# Does an H₂ molecule notice a voltage ramp on the metal cage around it?

## Question

I put an H₂ molecule inside a closed metal cage and ramp the cage voltage as $V(t)=\kappa t$, with $\kappa$ = 1 V/ms, for a time $T$ = 1 ms. The Runge–Gross theorem says that the density fixes the potential "up to a purely time-dependent function". What does my ramp do to the wavefunction, on what time scale, and is there a rate beyond which the density responds?

## Answer

Take $N$ nonrelativistic electrons (here $N$ = 2) of charge $-e$ and mass $m$, clamped nuclei, and a given normalized state at $t=0$. Treat the cavity as electrostatic at each instant, with voltages measured from ground and no vector potential. By the uniqueness theorem for Poisson's equation, raising the wall by $V(t)$ adds $V(t)$ to the electrostatic potential throughout the cavity. An electron's potential energy therefore becomes

$$v'(\mathbf r,t)=v(\mathbf r,t)+c(t),\qquad c(t)=-e\kappa t .$$

### The shift is a phase

For a general $c(t)$ the Hamiltonian is $\hat H'=\hat H+Nc(t)$. Let $i\hbar\,\partial_t\Psi=\hat H\Psi$ and put $\Psi'=e^{i\theta(t)}\Psi$. Then $i\hbar\,\partial_t\Psi'=(\hat H-\hbar\dot\theta)\Psi'$, so the solution with the same initial state is

$$\Psi'=e^{i\theta}\Psi,\qquad \theta(t)=-\frac N\hbar\int_0^t c(t')\,dt' .$$

The phase cancels in the expectation value of any operator on the $N$-electron states that contains neither $v$ nor a time derivative, including the density and the current. The energy does change:

$$\langle\Psi'|\hat H'|\Psi'\rangle=\langle\Psi|\hat H|\Psi\rangle+Nc(t).$$

Thus the density can fix $v$ at most up to $c(t)$, and $\Psi$ at most up to a time-dependent phase. The Runge–Gross theorem says that no further freedom remains, given a fixed initial state and interaction, potentials analytic in time at $t=0$, and an initial density that is positive almost everywhere and decays fast enough for surface terms to vanish. The expectation values of operators that contain neither $v$ nor a time derivative are then unique functionals of the density and the initial state.

### Scaling of the phase

For the ramp, $\hbar$ and the energy shift per unit time, $Ne\kappa$, combine into a single time:

$$\theta=\frac{Ne\kappa t^2}{2\hbar}=\left(\frac t\tau\right)^2,\qquad \tau=\sqrt{\frac{2\hbar}{Ne\kappa}} .$$

The distance between the two wavefunctions, $D=\|\Psi'-\Psi\|=2|\sin(\theta/2)|$, has a crossover at $t\sim\tau$.

- **Early, $t\ll\tau$.** Expanding the sine gives $D=(t/\tau)^2-\tfrac1{24}(t/\tau)^6+\dots$
- **Late, $t\gg\tau$.** $D$ oscillates between 0 and 2, with zeros at $t_k=\tau\sqrt{2\pi k}$ for integer $k$. Expanding in $1/k$ gives their spacing, $t_{k+1}-t_k=(\pi\tau^2/t_k)\,[1-1/(4k)+\dots]$.

At a fixed final voltage $V_0=\kappa T$, the accumulated phase is $\theta(T)=T/T_c$, with $T_c=2\hbar/(NeV_0)$. It vanishes in the sudden limit $T/T_c\to0$ and grows without bound in the slow limit, while the energy shift stays at $-NeV_0$.

Taking the hartree $E_h$ as the molecular energy scale gives the dimensionless rate $\epsilon=\hbar e\kappa/E_h^2$. The energy shift reaches $E_h$ in magnitude at $t_E=E_h/(Ne\kappa)$, when $\theta=1/(2N\epsilon)$. For $\epsilon\ll1/(2N)$ the phase has wound many times by then, and for $\epsilon\gg1/(2N)$ it is still small. The crossover rate is $\kappa_*=E_h^2/(2N\hbar e)$. The density is the same on both sides of it, since the phase cancels for any $\kappa$.

| Quantity | Value for your ramp |
|---|---|
| Phase time $\tau$ | 0.811 ns |
| Final phase $\theta(T)$ | 1.52 × 10¹² rad |
| Final spacing of zeros $\pi\tau^2/T$ | 2.07 fs |
| Sudden-to-slow crossover $T_c$ | 0.658 fs |
| Final electronic energy shift | −2 eV |
| Dimensionless rate $\epsilon$ | 8.89 × 10⁻¹⁶ |
| Crossover rate $\kappa_*$ | 2.81 × 10¹⁷ V/s |

### Dependence on charge

Including the two protons adds $2e\kappa t$ to the Hamiltonian. The whole molecule, of charge $Q=(2-N)e$, then acquires the phase $-Q\kappa t^2/(2\hbar)$. For neutral H₂ the electronic and nuclear contributions cancel, in both phase and energy. For H₂⁺ the total phase at $T$ is −7.60 × 10¹¹ rad.

### Crossover to a real response

Let an opening in the cage admit a gradient, so that $v'-v=-eV(t)(1+z/\ell)$, with an assumed length $\ell$ = 1 cm. Model the molecule as two interacting electrons starting in the ground state of an isotropic harmonic well centered at the origin, with an assumed $\hbar\omega$ = 10 eV. The mutual forces cancel in Ehrenfest's theorem for the mean electron position $\bar z$, leaving

$$m\ddot{\bar z}+m\omega^2\bar z=\frac{e\kappa t}{\ell},\qquad \bar z(0)=\dot{\bar z}(0)=0 .$$

The solution is

$$\bar z(t)=\frac{eV(t)}{m\omega^2\ell}\left(1-\frac{\sin\omega t}{\omega t}\right).$$

- **For $\omega t\ll1$** the response is inertial: $\bar z=\dfrac{e\kappa t^3}{6m\ell}\left[1-\dfrac{(\omega t)^2}{20}+\dots\right]$.
- **For $\omega t\gg1$** it follows the voltage: $\bar z\simeq eV(t)/(m\omega^2\ell)$, with a relative correction of magnitude at most $1/(\omega t)$.

The two leading terms cross at $t=\sqrt6/\omega$, which is 0.161 fs in this model. Your ramp ends in the second regime, with a model displacement of 7.62 × 10⁻²⁰ m and a relative correction of at most 6.58 × 10⁻¹⁴.

The displacement is proportional to $\kappa/\ell$. In the closed-cage limit $\ell\to\infty$ it vanishes at every ramp rate, while the phase $(t/\tau)^2$ from the uniform part remains.

The full displacement $\bar z(t)$ is compared below with its two leading terms, the inertial $e\kappa t^3/(6m\ell)$ and the voltage-following $eV(t)/(m\omega^2\ell)$, for the cage with an opening, at $\kappa$ = 1 V/ms, $\ell$ = 1 cm and $\hbar\omega$ = 10 eV. It rises as $t^3$ at first, bends over near $t=\sqrt6/\omega$ = 0.161 fs, and then oscillates about the linear term with a relative amplitude that falls as $1/(\omega t)$. Changing $\kappa/\ell$ shifts all three curves vertically together on the logarithmic axes and leaves the crossover time where it is.

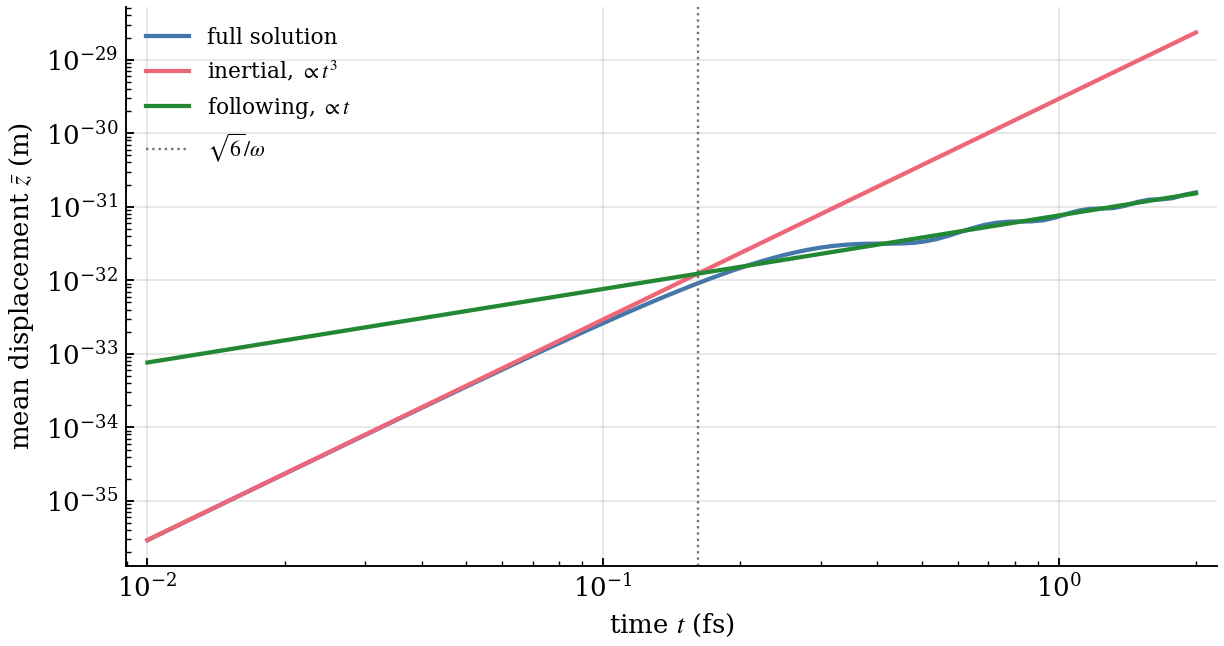

